\section*{Dopant transfer through sparse holes in an interfacial oxide}

\textbf{Statement.} Phosphorus diffuses from polysilicon (concentration $c_p$, diffusivity $D_p$) into crystalline silicon ($c_s$, $D_s$) through $n$ circular holes of radius $a$ per unit area of an impermeable tunnel oxide. With the segregation coefficient $m=C_{\mathrm{poly}}/C_{\mathrm{crystal}}$ at local equilibrium in a hole, the flux into the crystal is
\begin{equation}
J=k_{\mathrm{eff}}\left(\frac{c_p}{m}-c_s\right),\qquad
k_{\mathrm{eff}}=\frac{4na}{1/D_s+1/(mD_p)} .
\end{equation}
At fixed $D_p$, $D_s$ and $m$, it is proportional to the hole perimeter per area, $2\pi na$.

\textbf{Premises.} Fick's law holds with constant diffusivities. The oxide has zero thickness, and each hole joins two half-spaces. The concentrations $c_p$ and $c_s$ are those far from a hole compared with $a$, and they change little during $a^2/D_p$ and $a^2/D_s$. The near fields of different holes do not overlap.

\textbf{Smallest model: one hole, one mode per side.} Let $z$ point from the oxide plane into the crystal and $r$ be the distance from the hole axis. Define $\zeta\ge0$ and $0\le\eta\le1$ by
\begin{equation}
r=a\sqrt{(1+\zeta^2)(1-\eta^2)},\qquad |z|=a\zeta\eta .
\end{equation}
For a function of $\zeta$ alone, Laplace's equation reads $\frac{d}{d\zeta}\left[(1+\zeta^2)\frac{dw}{d\zeta}\right]=0$. Its solution
\begin{equation}
w=1-\frac{2}{\pi}\arctan\zeta
\end{equation}
is 1 in the hole and 0 far away, and has no normal derivative on the oxide. The two fields are
\begin{equation}
C_{\mathrm{poly}}=c_p-Aw,\qquad C_{\mathrm{crystal}}=c_s+Bw .
\end{equation}

\textbf{Proof.} Near the hole plane, $\zeta\simeq|z|/\sqrt{a^2-r^2}$ for $r<a$. The flux densities towards the crystal on the two sides are therefore
\begin{equation}
j_{\mathrm{poly}}=\frac{2D_pA}{\pi\sqrt{a^2-r^2}},\qquad
j_{\mathrm{crystal}}=\frac{2D_sB}{\pi\sqrt{a^2-r^2}} .
\end{equation}
They have the same profile, so two conditions match the fields at every point of the hole:
\begin{equation}
c_p-A=m(c_s+B),\qquad D_pA=D_sB .
\end{equation}
Hence
\begin{equation}
B=\frac{D_p(c_p-mc_s)}{D_s+mD_p},\qquad A=\frac{D_s}{D_p}B .
\end{equation}
Integrating the flux density over the hole gives the rate
\begin{equation}
J_1=\int_0^a j_{\mathrm{crystal}}\,2\pi r\,dr=4aD_sB
=\frac{4a}{1/D_s+1/(mD_p)}\left(\frac{c_p}{m}-c_s\right).
\end{equation}
Without overlap the rates add, $J=nJ_1$, which is the statement.

\textbf{Numbers.} The model system has these assumed parameters: $a=$ 10 nm, $n=$ 10⁹ cm$^{-2}$, $D_s=$ 2 × 10⁻¹⁴ cm$^2$/s, $D_p=$ 10⁻¹² cm$^2$/s, $m=$ 2, $c_p=$ 2 × 10²⁰ cm$^{-3}$ and $c_s=$ 10¹⁹ cm$^{-3}$. The amplitudes are $A=$ 1.78 × 10¹⁸ cm$^{-3}$ and $B=$ 8.91 × 10¹⁹ cm$^{-3}$. One hole passes $J_1=$ 7.13 atoms per second, so $nJ_1=$ 7.13 × 10⁹ cm$^{-2}$\,s$^{-1}$. The general statement gives $k_{\mathrm{eff}}=$ 7.92 × 10⁻¹¹ cm/s and $J=$ 7.13 × 10⁹ cm$^{-2}$\,s$^{-1}$, the same flux.

The polysilicon diffusivity $D_p$ is varied in the figure, which shows $k_{\mathrm{eff}}$ at fixed $a=$ 10 nm, $n=$ 10⁹ cm$^{-2}$, $D_s=$ 2 × 10⁻¹⁴ cm$^2$/s and $m=$ 2. At small $D_p$ the full result follows the polysilicon limit $4namD_p$, and at large $D_p$ it levels off at the crystal limit $4naD_s$. The two limits cross at $D_p=D_s/m=$ 1.00 × 10⁻¹⁴ cm$^2$/s, where $k_{\mathrm{eff}}$ is half of either.

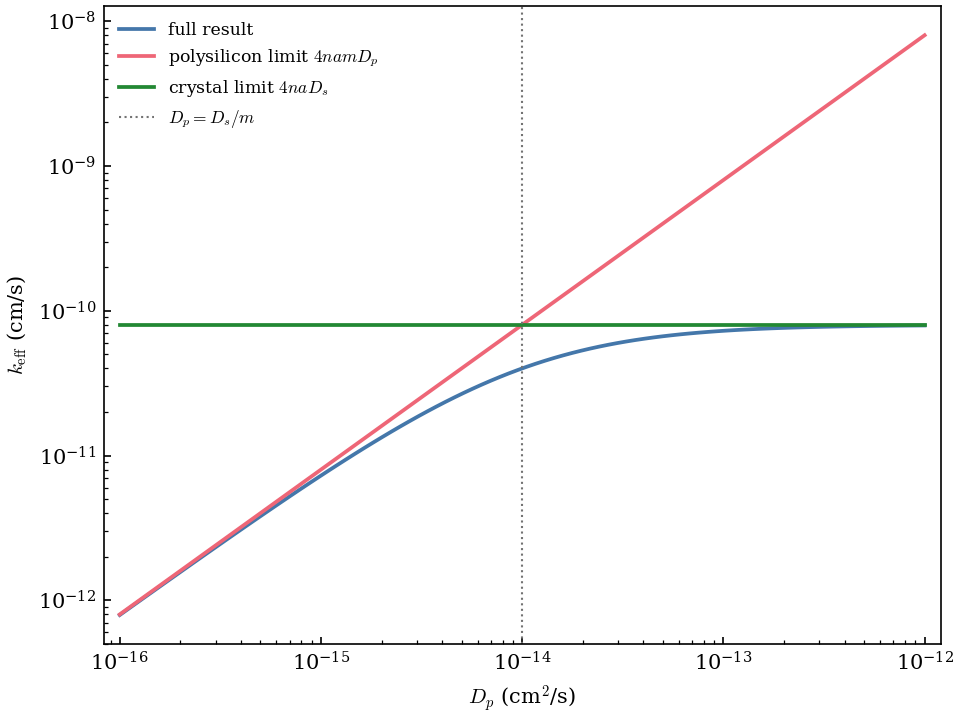

Three hole patterns separate perimeter from open area:

\begin{center}
\begin{tabular}{lccc}
Density, radius & $2\pi na$ (cm$^{-1}$) & Open fraction $\pi na^2$ & $k_{\mathrm{eff}}$ (cm/s)\\
\hline
$n,\ a$ & 6280 & 0.00314 & 7.92 × 10⁻¹¹\\
$4n,\ a/2$ & 1.26 × 10⁴ & 0.00314 & 1.58 × 10⁻¹⁰\\
$2n,\ a/2$ & 6280 & 0.00157 & 7.92 × 10⁻¹¹\\
\end{tabular}
\end{center}

The second pattern keeps the open area and doubles $k_{\mathrm{eff}}$. The third halves the open area and leaves $k_{\mathrm{eff}}$ unchanged, because the perimeter is unchanged.